# Electron-temperature dependence of the coupling factor

**Statement.** Electrons at temperature $T_e$ lose the power density $P=G\,(T_e-T_l)$ to a lattice at temperature $T_l$, with

$$G(T_e)=\frac{\pi\hbar k_B\lambda\langle\omega^2\rangle}{g_F}\int g(\varepsilon)^2\left(-\frac{\partial f}{\partial\varepsilon}\right)d\varepsilon ,\qquad \frac{G(T_e)}{G_0}=1+\frac{(\pi k_BT_e)^2}{3}\,\frac{g''(E_F)}{g_F}+O(T_e^4).$$

**Conventions.** $g(\varepsilon)$ is the density of states per volume for both spins together, and $g_F=g(E_F)$. $f$ is the Fermi function with temperature $T_e$ and chemical potential $\mu(T_e)$, which the electron number fixes; $\mu(0)=E_F$. Primes on $g$ are energy derivatives. The constant $G_0=\pi\hbar k_B\lambda\langle\omega^2\rangle g_F$ is the value that the integral formula takes as $T_e\to0$.

**Premise on the coupling.** In a volume $V$ let $\nu(\varepsilon)=Vg(\varepsilon)/2$ be the density of states for one spin, and $\nu_F=\nu(E_F)$. The matrix element $M_{k'k}$ multiplies $a+a^\dagger$ of the phonon that connects $k$ and $k'$. Its average over two energy shells depends on the phonon frequency alone:

$$\sum_{kk'}|M_{k'k}|^2\,\delta(\varepsilon-\varepsilon_k)\,\delta(\varepsilon'-\varepsilon_{k'})\,\delta(\hbar\omega-\hbar\omega_{k'k})=\nu(\varepsilon)\,\nu(\varepsilon')\,m(\omega).$$

The sum includes the phonon branches. For one initial state, the squared element summed over final states at $\varepsilon'$ is then on average proportional to $\nu(\varepsilon')$. The Eliashberg function at the Fermi level is $\alpha^2F(\omega)=\nu_F\,m(\omega)$, and

$$\lambda=2\int\frac{\alpha^2F}{\omega}\,d\omega,\qquad \lambda\langle\omega^2\rangle=2\int\omega\,\alpha^2F\,d\omega .$$

Both derivations use the moment

$$\int \hbar\omega\,m(\omega)\,d(\hbar\omega)=\frac{\hbar^2\lambda\langle\omega^2\rangle}{2\nu_F}.\tag{1}$$

## First derivation: phonon balance and Sommerfeld expansion

**Comment 1, at "the golden rule gives the energy transfer".** Let $k'$ be the upper state of a pair, $\varepsilon_{k'}=\varepsilon_k+\hbar\omega$. The step $k'\to k$ emits a phonon and the step $k\to k'$ absorbs one. With $N$ the phonon occupation and a factor 2 for spin,

$$P=\frac2V\,\frac{2\pi}{\hbar}\sum_{kk'}\hbar\omega\,|M_{k'k}|^2\,\delta(\varepsilon_{k'}-\varepsilon_k-\hbar\omega)\,B,$$

$$B=f_{k'}(1-f_k)(N+1)-f_k(1-f_{k'})N .$$

Each pair is counted once, because the delta function marks which member is the upper one.

**Comment 2, at "the occupation factors combine".** The terms in $N$ add up to $N(f_{k'}-f_k)$. The remaining term is spontaneous emission. For Fermi functions of one temperature and one chemical potential it obeys

$$f_{k'}(1-f_k)=(f_k-f_{k'})\,n(\omega,T_e),\qquad n(\omega,T)=\frac1{e^{\hbar\omega/k_BT}-1}.$$

With $N=n(\omega,T_l)$ the bracket becomes

$$B=(f_k-f_{k'})\,[\,n(\omega,T_e)-n(\omega,T_l)\,].$$

It vanishes at $T_e=T_l$ for each pair separately. The premise on the coupling turns the double sum into

$$P=\frac{4\pi}{\hbar V}\int d(\hbar\omega)\,\hbar\omega\,m(\omega)\,[n(\omega,T_e)-n(\omega,T_l)]\int d\varepsilon\,\nu(\varepsilon)\nu(\varepsilon+\hbar\omega)\,[f(\varepsilon)-f(\varepsilon+\hbar\omega)].\tag{2}$$

**Comment 3, at "phonon energies are small".** Two separate expansions enter here.

*Bose factors.* From $n=k_BT/\hbar\omega-\tfrac12+\hbar\omega/(12k_BT)+\dots$ the constant $-\tfrac12$ drops out of the difference, so that

$$n(\omega,T_e)-n(\omega,T_l)=\frac{k_B(T_e-T_l)}{\hbar\omega}\left[1-\frac{(\hbar\omega)^2}{12k_B^2T_eT_l}+\dots\right].\tag{3}$$

*Electron factors.* Take the midpoint $x=\varepsilon+\hbar\omega/2$ as the variable. The integrand $\nu(x-\tfrac{\hbar\omega}2)\,\nu(x+\tfrac{\hbar\omega}2)\,[f(x-\tfrac{\hbar\omega}2)-f(x+\tfrac{\hbar\omega}2)]$ is odd in $\hbar\omega$. Its leading term is $\hbar\omega\,\nu(x)^2(-f'(x))$, and the next one is of third order. The displacement between $\varepsilon$ and $\varepsilon+\hbar\omega$ therefore produces no correction of first relative order.

**Comment 4, at "hence $G$".** Insert the leading terms in (2). One power of $\hbar\omega$ from the electrons cancels the denominator in (3), and the moment (1) remains:

$$P=\frac{4\pi}{\hbar V}\,k_B(T_e-T_l)\,\frac{\hbar^2\lambda\langle\omega^2\rangle}{2\nu_F}\int\nu^2(-f')\,d\varepsilon .$$

With $\nu=Vg/2$ one has $\nu^2/(V\nu_F)=g^2/(2g_F)$. The numerical factors combine to $\pi$, and the integral formula follows.

**Comment 5, at "expand after Sommerfeld".** With $y=(\varepsilon-\mu)/k_BT_e$ the weight is $-f'\,d\varepsilon=dy/[4\cosh^2(y/2)]$. It is even in $y$, has unit area and has the second moment $\pi^2/3$. A smooth function $\phi$ thus has the thermal average

$$\int\phi\,(-f')\,d\varepsilon=\phi(\mu)+\frac{\pi^2}{6}(k_BT_e)^2\phi''(\mu)+O(T_e^4).$$

For $\phi=g^2$ the second derivative is $2g'^2+2gg''$.

**Comment 6, at "the chemical potential shifts".** Apply the same expansion to the cumulative count $\mathcal N(\varepsilon)=\int_{-\infty}^{\varepsilon}g\,d\varepsilon'$. Integration by parts gives the electron density as $\int gf\,d\varepsilon=\int\mathcal N(-f')\,d\varepsilon$. It has to equal $\mathcal N(E_F)$:

$$g_F(\mu-E_F)+\frac{\pi^2}{6}(k_BT_e)^2g'=O(T_e^4)\quad\Rightarrow\quad \mu-E_F=-\frac{\pi^2}{6}(k_BT_e)^2\,\frac{g'}{g_F}+O(T_e^4).$$

**Comment 7, at "the slope terms cancel".** Both contributions have to be referred to $E_F$:

| Source | Contribution to $\int g^2(-f')\,d\varepsilon$ at order $T_e^2$ |
|---|---|
| shift of $\mu$ in $g(\mu)^2$ | $2g_Fg'(\mu-E_F)=-\frac{\pi^2}{3}(k_BT_e)^2g'^2$ |
| thermal width | $+\frac{\pi^2}{3}(k_BT_e)^2\,(g'^2+g_Fg'')$ |
| sum | $\frac{\pi^2}{3}(k_BT_e)^2\,g_Fg''$ |

Division by $g_F^2$ gives the stated expansion.

## Second derivation: diffusion in energy and pinned level count

**Comment 8, at "electrons in a fluctuating lattice".** Treat the lattice as a classical field. A mode of energy $\hbar\omega|a|^2=k_BT_l$ has $|a|^2=k_BT_l/\hbar\omega$. Such a field drives the transitions $\varepsilon\to\varepsilon+\hbar\omega$ and $\varepsilon+\hbar\omega\to\varepsilon$ with equal strength. Per volume, per initial energy and per phonon energy this strength is

$$R(\varepsilon,\omega)=\frac2V\,\frac{2\pi}\hbar\,\nu(\varepsilon)\,\nu(\varepsilon+\hbar\omega)\,m(\omega)\,\frac{k_BT_l}{\hbar\omega}.$$

**Comment 9, at "the steps amount to diffusion".** Count the net upward flux of electrons through a level $E$. A step of size $\hbar\omega$ crosses it if it starts between $E-\hbar\omega$ and $E$. The Pauli factors enter as

$$f(\varepsilon)[1-f(\varepsilon+\hbar\omega)]-f(\varepsilon+\hbar\omega)[1-f(\varepsilon)]=f(\varepsilon)-f(\varepsilon+\hbar\omega),$$

so their products drop out. For small steps the difference is $-\hbar\omega f'(E)$, and the starting interval supplies a second factor $\hbar\omega$. Summed over phonon energies, the flux is

$$J_{\rm diff}=-f'(E)\int R\,(\hbar\omega)^2\,d(\hbar\omega)=-k_BT_l\,A(E)\,f'(E),\qquad A(E)=\pi\hbar\lambda\langle\omega^2\rangle\,\frac{g(E)^2}{g_F},$$

where (1) has been used. One factor $g$ counts the starting states, the other the final states.

**Comment 10, at "friction follows from equilibrium".** A prescribed classical field lacks spontaneous emission. That process moves electrons downward from occupied to empty states, so for small steps its flux is $-C(E)f(1-f)$. The coefficient $C$ depends neither on $f$ nor on $T_l$. Detailed balance fixes it: at $T_e=T_l$ the total flux vanishes at each energy. Since $f(1-f)=-k_BT_ef'$ for a Fermi function, this requires $C=A$. For two different temperatures

$$J=A\,[-k_BT_lf'-f(1-f)]=-k_B(T_e-T_l)\,A(E)\,(-f').$$

**Comment 11, at "the flux is the power".** Lattice transitions change the occupation by $g\,\partial_tf=-\partial J/\partial\varepsilon$. The electronic energy density $U$ then changes at the rate

$$\frac{dU}{dt}=-\int\varepsilon\,\frac{\partial J}{\partial\varepsilon}\,d\varepsilon=\int J\,d\varepsilon ,$$

because $J$ vanishes at the limits of integration. Hence $P=-dU/dt=k_B(T_e-T_l)\int A\,(-f')\,d\varepsilon$, which is the integral formula again.

**Comment 12, at "expand at fixed electron number".** Write $\langle\cdot\rangle$ for the average with the weight $-f'$. Number conservation states $\langle\mathcal N\rangle=\mathcal N(E_F)$. The cumulative count is thus a variable with a pinned mean, whereas the mean of $\varepsilon$ is $\mu$ and moves. Where $g>0$, $\mathcal N$ increases with $\varepsilon$ and can replace it. Let $h(\mathcal N)=g^2$. Then

$$\langle h\rangle=h(\mathcal N_F)+\tfrac12\,\frac{d^2h}{d\mathcal N^2}\,\big\langle(\mathcal N-\mathcal N_F)^2\big\rangle+O(T_e^4),\qquad \mathcal N_F=\mathcal N(E_F).$$

The linear term is zero by number conservation, without any calculation of $\mu$.

**Comment 13, at "the curvature is what remains".** From $d\mathcal N=g\,d\varepsilon$,

$$\frac{dh}{d\mathcal N}=\frac{2gg'}{g}=2g',\qquad \frac{d^2h}{d\mathcal N^2}=\frac{2g''}{g}.$$

To order $T_e^2$ the variance of $\mathcal N$ is $g_F^2\,\pi^2(k_BT_e)^2/3$. The shift of $\mu$ is itself of order $T_e^2$ and enters the variance at order $T_e^4$. The third moment of $\mathcal N-\mathcal N_F$ is of order $T_e^4$ too. Therefore

$$\frac{\langle g^2\rangle}{g_F^2}=1+\frac1{g_F^2}\cdot\frac{g''}{g_F}\cdot g_F^2\,\frac{\pi^2(k_BT_e)^2}{3}+O(T_e^4),$$

which is the stated expansion. No term in $g'^2$ arises at this order: $g^2$ has the slope $2g'$ as a function of the count, and a constant slope averages to nothing when the mean count is pinned.

## What each route assumes

**Both routes.**

- The electrons have a Fermi distribution at $T_e$ and the lattice modes have one temperature $T_l$.
- The coupling is weak enough for transition rates of second order in $M$.
- The shell average $m(\omega)$ depends neither on the electron energies nor on $T_e$, and $g(\varepsilon)$ does not change with $T_e$.
- Phonon energies are small against $k_BT_e$, $k_BT_l$ and the energy over which $g$ varies.
- For the expansion, $g$ is smooth around $E_F$, grows at most as a power of energy, and $k_BT_e$ is small against the energy over which $g$ varies.

**First route.** The phonons are quantised from the start, with Bose occupations. Equation (2) holds before phonon energies are taken as small, and the classical limit comes last. The expansion needs $\mu(T_e)$ explicitly.

**Second route.** The lattice is classical from the start, and the steps in energy are small from the start. Detailed balance replaces the explicit rate of spontaneous emission. The expansion needs $g>0$ around $E_F$, so that the level count can serve as the variable, and it needs no formula for $\mu(T_e)$.

## A model metal at 5000 K

**Comment 14, at "insert numbers".** Take a model metal with the Debye temperature of Pt, $\theta_D=$ 240 K (compiled value, Wikipedia), at $T_e=$ 5000 K and $T_l=$ 300 K. Its Eliashberg function is assumed to be proportional to $\omega^2$ up to $\omega_D=k_B\theta_D/\hbar$, which gives $\langle\omega^2\rangle=\omega_D^2/2$. Assumed as well are $\lambda=$ 0.6 and $g_F=$ 150 states per eV and nm³. Then

$G_0=$ 1.27 × 10¹⁸ W m⁻³ K⁻¹.

The correction in (3) is largest for the highest phonon frequency, where it amounts to 0.32 percent.

**Comment 15, at "the band edge".** The assumed density of states falls off above the Fermi level like the upper edge of a band:

$$g(\varepsilon)=g_F\,\frac{r+s(\varepsilon)}{r+s_F},\qquad s(\varepsilon)=\frac1{1+e^{(\varepsilon-E_F-\Delta)/w}},\qquad s_F=s(E_F),$$

with assumed background $r=$ 0.1, edge position $\Delta=$ 0.5 eV and edge width $w=$ 0.5 eV. Two derivatives give

$$\frac{g''(E_F)}{g_F}=\frac{s_F(1-s_F)(1-2s_F)}{w^2(r+s_F)},$$

which is −0.437 eV⁻². The sign is negative because $E_F$ lies below the centre of the edge, where $s_F>\tfrac12$. The coupling factor therefore begins to fall as the electrons heat up.

**Comment 16, at "how far the quadratic law carries".** The last column is the integral formula with $\mu(T_e)$ solved numerically from the electron number.

| $T_e$ (K) | $k_BT_e$ (eV) | $G/G_0$, quadratic law | $G/G_0$, full integral |
|---|---|---|---|
| 1000 | 0.0862 | 0.9893 | 0.9899 |
| 2500 | 0.215 | 0.9332 | 0.9481 |
| 5000 | 0.431 | 0.7329 | 0.8596 |

At 5000 K the thermal energy is comparable with the assumed edge width, and the quadratic law overstates the fall. The difference between the two columns is the contribution of the orders beyond $T_e^2$. For this temperature the value to use is the full integral,

$G=$ 1.09 × 10¹⁸ W m⁻³ K⁻¹.

It belongs to the model, since $\lambda$ and $g(\varepsilon)$ are assumed. Direct integration of (2), with finite phonon energies and full Bose factors, reproduces $G\,(T_e-T_l)$ for this model to within half a percent.

Up to what electron temperature does the quadratic law follow the full integral? The curve is the quadratic law for $G/G_0$ and the points are the full integral at four temperatures, all with $r=$ 0.1, $\Delta=$ 0.5 eV and $w=$ 0.5 eV. The two nearly coincide up to 1000 K, are visibly apart at 2500 K, and at 5000 K the curve lies far below the point.

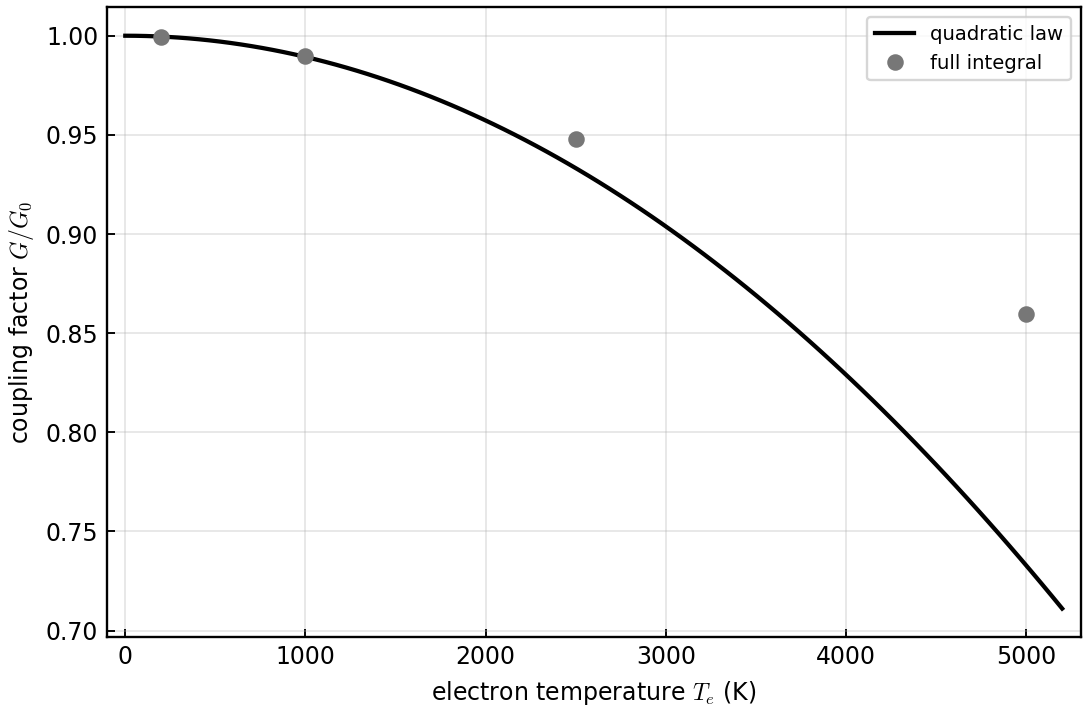

